# Where does the undulator wavelength formula come from, and why is the line redder off axis?

I am planning film diffraction at 8 keV on a 3 GeV electron storage ring. The source is a planar undulator with a period of 20 mm. For harmonic $m$ at a small observation angle $\theta$ I have been given

$$\lambda_m(\theta)=\frac1m\,\frac{L}{2\gamma^2}\left(1+\frac{K^2}{2}+\gamma^2\theta^2\right),$$

with period $L$, Lorentz factor $\gamma$ and deflection parameter $K$.

I can't see where the $K^2/2$ comes from, or why moving off axis makes the wavelength longer. Could someone derive this from the electron's motion? I would also like to know which harmonic and which $K$ give me 8 keV on axis, and how much the line moves if my aperture sits slightly off centre.

---

## Answer

The wavelength of the first harmonic is the distance, along the line of sight, by which light emitted at the start of an undulator period leads the electron at the end of that period. Harmonic $m$ has $1/m$ of this wavelength. The wiggling delays the electron, which gives $K^2/2$. Looking off axis shortens the projection of the period on the line of sight, which gives $\gamma^2\theta^2$. Both make the lead larger.

### Premises and conventions

SI units are used, $e>0$ is the elementary charge, and the electron has charge $-e$ and mass $m_e$. The axis of the undulator is $z$.

1. The electron moves in the midplane $y=0$, where the field is $\mathbf B=B_0\cos(kz)\,\hat{\mathbf y}$ with $k=2\pi/L$. There is no electric field, and the recoil from radiation is left out.
2. The electron is injected so that its mean direction is along $z$.
3. The observer is at a distance $R$ so large that $R$ may be treated as constant in the field amplitude, and the light paths from all points of the undulator as parallel. The unit vector $\mathbf n$ towards the observer makes the angle $\theta$ with $z$, in any azimuth.
4. The final formula is the leading order for large $\gamma$ at fixed $K$ and fixed $\gamma\theta$.

The deflection parameter is defined as

$$K=\frac{eB_0L}{2\pi m_ec}.$$

### Step 1: the electron's motion

A magnetic force does no work, so $\gamma$ is constant. The $x$ component of the force $-e\,\mathbf v\times\mathbf B$ is $+e v_zB_y$, hence

$$\frac{dp_x}{dt'}=eB_0\cos(kz)\,\frac{dz}{dt'} .$$

Here $t'$ is the time at the electron. Both sides are total time derivatives, so integration gives $p_x=(eB_0/k)\sin(kz)$ plus a constant. Premise 2 sets the constant to zero. With $p_x=\gamma m_ec\beta_x$ and $\zeta=kz$,

$$\beta_x=\frac{K}{\gamma}\sin\zeta .$$

The force has no $y$ component, so the electron stays in the midplane. From $\beta_x^2+\beta_z^2=1-1/\gamma^2$ follows

$$\beta_z=\sqrt{1-u},\qquad u(\zeta)=\frac{1+K^2\sin^2\zeta}{\gamma^2}.$$

The transverse slope is $dx/dz=\beta_x/\beta_z$. It changes sign under $\zeta\to\zeta+\pi$, because $\sin\zeta$ does and $\beta_z$ does not. Its integral over a period is therefore zero: after each period the electron has advanced by exactly $L\hat{\mathbf z}$, with the same velocity as before.

### Step 2: the time for one period

The electron needs the time

$$T=\int_0^L\frac{dz}{c\beta_z}=\frac{L}{c}\left\langle\frac1{\sqrt{1-u}}\right\rangle,$$

where the brackets denote the mean over $\zeta$ from $0$ to $2\pi$. Since $(1-u)^{-1/2}=1+u/2+O(u^2)$ and $\langle\sin^2\zeta\rangle=1/2$,

$$\frac{cT}{L}=1+\frac{1}{2\gamma^2}\left(1+\frac{K^2}{2}\right)+O(\gamma^{-4}).$$

This is the origin of $K^2/2$. The speed is fixed by $\gamma$, so any transverse velocity is taken from the forward velocity. The factor $1/2$ is the mean of $\sin^2\zeta$.

### Step 3: the period seen by the observer

Light emitted at $t'$ from the position $\mathbf r(t')$ arrives at

$$t=t'+\frac{R-\mathbf n\cdot\mathbf r(t')}{c}.$$

When $t'$ grows by $T$, $\mathbf r$ grows by $L\hat{\mathbf z}$. The arrival time then grows by

$$\tau=T-\frac{L\cos\theta}{c}.$$

The radiation field at large distance depends on $\mathbf n$, $R$, the velocity and the acceleration at the time of emission. The first two are constant and the last two repeat after $T$. Each undulator period therefore delivers the same pulse $\mathbf f(t)$, delayed by $\tau$ relative to the previous one.

### Step 4: from repeated pulses to harmonics

For $N$ periods the field is $\mathbf E(t)=\sum_{j=0}^{N-1}\mathbf f(t-j\tau)$. Its spectrum at frequency $\nu$ is the spectrum of one pulse times a geometric sum, whose squared modulus is

$$\left|\sum_{j=0}^{N-1}e^{2\pi i\nu j\tau}\right|^2=\frac{\sin^2(\pi N\nu\tau)}{\sin^2(\pi\nu\tau)} .$$

It reaches its maximum $N^2$ where all terms are in phase, at $\nu\tau=m$ with $m=1,2,3,\dots$ These maxima define the line centres, so $\lambda_m=c/\nu_m=c\tau/m$, or

$$\lambda_m=\frac{L}{m}\left(\left\langle\frac1{\sqrt{1-u}}\right\rangle-\cos\theta\right).$$

No expansion in $1/\gamma$ or $\theta$ has entered this expression. The nearest zeros of the interference factor lie at $\nu\tau=m\pm1/N$, at a relative frequency distance $1/(mN)$ from the centre.

### Step 5: the wavelength formula

Insert the result of step 2 and $\cos\theta=1-\theta^2/2+O(\theta^4)$. The two ones cancel, and what remains is

$$\boxed{\lambda_m(\theta)=\frac1m\,\frac{L}{2\gamma^2}\left(1+\frac{K^2}{2}+\gamma^2\theta^2\right)}$$

At fixed $\gamma\theta$ the omitted terms in the bracket are of order $\gamma^{-2}$.

The relative shift from the axis to the angle $\theta$ is

$$\delta=\frac{\lambda_m(\theta)-\lambda_m(0)}{\lambda_m(0)}=\frac{\gamma^2\theta^2}{1+K^2/2}.$$

It is positive, hence a red shift, and it is the same for every harmonic. It is quadratic in $\theta$, so the two sides of the axis are equivalent.

### The same result as a Doppler shift

Let $\bar\beta=L/(cT)$ be the mean forward velocity in units of $c$, and $\bar\gamma=(1-\bar\beta^2)^{-1/2}$. In the frame moving with $\bar\beta$, the undulator period is contracted to $L/\bar\gamma$ and passes at speed $\bar\beta c$. The motion therefore repeats with the frequency $\nu'=\bar\gamma\bar\beta c/L$. The relativistic Doppler formula turns this into

$$\nu_1=\frac{\nu'}{\bar\gamma(1-\bar\beta\cos\theta)}
\quad\Longrightarrow\quad
\lambda_1=\frac{c}{\nu_1}=L\left(\frac1{\bar\beta}-\cos\theta\right).$$

Since $1/\bar\beta=cT/L$, this is $c\tau$ again. The off-axis red shift is thus the angular dependence of the Doppler factor.

### Step 6: which harmonics appear on axis?

The formula gives line positions. Choosing a harmonic also requires the strength of the single pulse at $\nu_m$. With $C=-e/(4\pi\varepsilon_0cR)$, the Liénard–Wiechert radiation field is

$$\mathbf E(t)=C\,\frac{\mathbf n\times[(\mathbf n-\boldsymbol\beta)\times d\boldsymbol\beta/dt']}{(1-\mathbf n\cdot\boldsymbol\beta)^3},$$

with the right side taken at the time of emission. On axis $\mathbf n=\hat{\mathbf z}$, and the double cross product has the $x$ component

$$-(1-\beta_z)\frac{d\beta_x}{dt'}-\beta_x\frac{d\beta_z}{dt'}=-(1-\beta_z)^2\frac{d}{dt'}\left(\frac{\beta_x}{1-\beta_z}\right).$$

Its other components vanish. Because $dt=(1-\beta_z)\,dt'$ on axis,

$$E_x(t)=-C\,\frac{d}{dt}\left(\frac{\beta_x}{1-\beta_z}\right).$$

Multiply by $e^{2\pi imt/\tau}$ and integrate over one period $\tau$. In the integration by parts the boundary terms cancel by periodicity, which leaves

$$\int_0^\tau E_x\,e^{2\pi imt/\tau}dt=\frac{2\pi im\,C}{\tau}\int_0^T\beta_x\,e^{2\pi imt/\tau}dt'.$$

**Even $m$.** Half a period later $\beta_x$ has the opposite sign and $\beta_z$ the same value, while $t$ has grown by $\tau/2$. The exponential gains the factor $e^{i\pi m}=1$. The two halves of the integral cancel, so even harmonics have zero amplitude on axis.

**Odd $m$.** Count $t$ from the arrival of the light emitted at $z=0$. To leading order $t=(kc)^{-1}\int_0^\zeta (u/2)\,d\zeta_1$, with $u$ taken at $\zeta_1$. Dividing by the value for a full period gives

$$\frac{2\pi t}{\tau}=\zeta-q\sin2\zeta,\qquad q=\frac{K^2/4}{1+K^2/2}.$$

With $dt'=d\zeta/(kc)$ to leading order, the integral over $\beta_x$ is proportional to

$$a_m=\frac1{2\pi}\int_0^{2\pi}\sin\zeta\;e^{im(\zeta-q\sin2\zeta)}\,d\zeta .$$

Write $\sin\zeta=(e^{i\zeta}-e^{-i\zeta})/(2i)$, substitute $\varphi=2\zeta$, and use $J_n(x)=\frac1{2\pi}\int_0^{2\pi}e^{i(n\varphi-x\sin\varphi)}d\varphi$ for integer $n$. The result is

$$a_m=\frac i2\left[J_{(m-1)/2}(mq)-J_{(m+1)/2}(mq)\right]\qquad(m\ \text{odd}).$$

### Your case: 8 keV from a 3 GeV ring

**Harmonic.** Taking 3 GeV as the total electron energy, $\gamma=E_e/(m_ec^2)$ is 5871. A photon energy of 8 keV means $\lambda=hc/E$, which is 0.1550 nm. On axis, harmonic $m$ has the photon energy

$$E_m=\frac{m\,E_{\max}}{1+K^2/2},\qquad E_{\max}=\frac{2\gamma^2hc}{L},$$

and $E_{\max}$ is 4.27 keV. The first harmonic therefore stays below 8 keV for every $K$. The second could be tuned to this energy, but its amplitude on axis is zero. The lowest usable choice is $m=3$.

**Deflection parameter.** Solving $E_3=E$ gives

$$K=\sqrt{2\left(\frac{3E_{\max}}{E}-1\right)},$$

which is 1.10. By the definition of $K$, the peak field is 0.588 T. For this $K$ the amplitude factor $|a_3|$ is 0.116, so the third harmonic is present on axis.

The first harmonic stays below the wanted energy, the second crosses it but has zero amplitude on axis, and the third crosses it at $K$ = 1.10. The fifth harmonic gets there only at a larger $K$. The curves show the on-axis photon energy $E_m$ against $K$, for the fixed electron energy of 3 GeV and period of 20 mm.

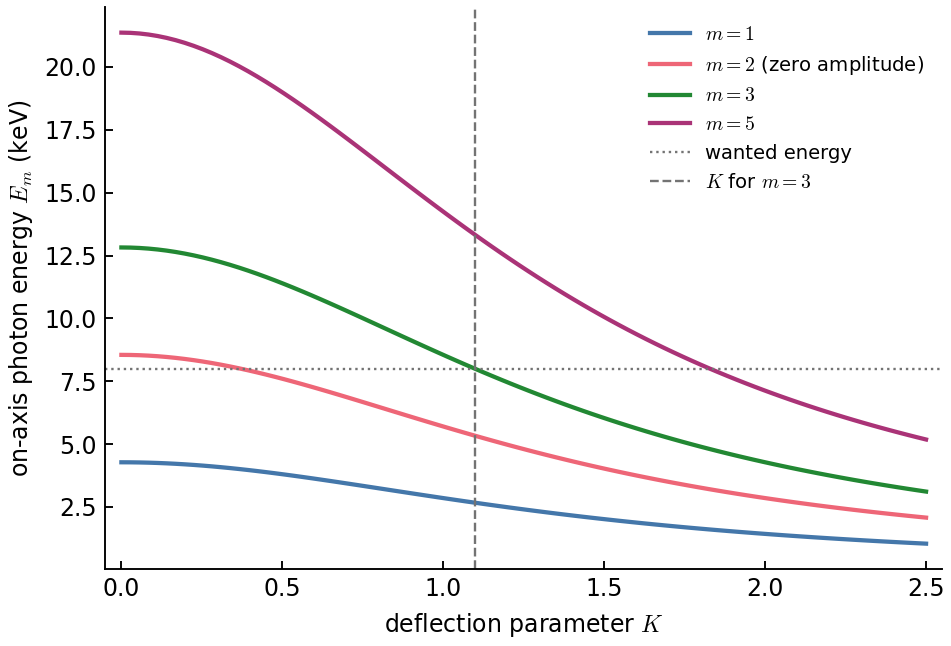

**Red shift.** Suppose the centre of a small aperture, 30 m from the source, is displaced by 0.6 mm. Then $\theta$ is 20 µrad and $\gamma\theta$ is 0.117. The relative red shift $\delta$ is 0.860 %. The line centre moves from 0.15498 nm to 0.15631 nm, which lowers the photon energy by 68.2 eV. Evaluating the unexpanded expression of step 4 for the same $K$ and $\theta$ changes the wavelength by a relative amount of 4 × 10⁻⁸.

**Comparison with the line width.** For an assumed number of periods $N$ = 100, the off-axis line centre falls on the first zero of the on-axis line when $1/(1+\delta)=1-1/(3N)$. This means $\delta=1/(3N-1)$, or

$$\theta_0=\frac1\gamma\sqrt{\frac{1+K^2/2}{3N-1}},$$

which is 12.5 µrad. Your displaced aperture lies beyond this angle, so its line centre is shifted by more than the distance from the on-axis peak to its first zero.

**Effect on the diffraction peak.** Take a model film with an assumed lattice-plane spacing $d$ of 0.2 nm, and let the line centre set the wavelength at the film. Bragg's law in first order, $d\sin\Theta=\lambda/2$, puts the peak at a scattering angle $2\Theta$ of 45.59° for the on-axis wavelength. The off-axis wavelength moves it up by 0.415°.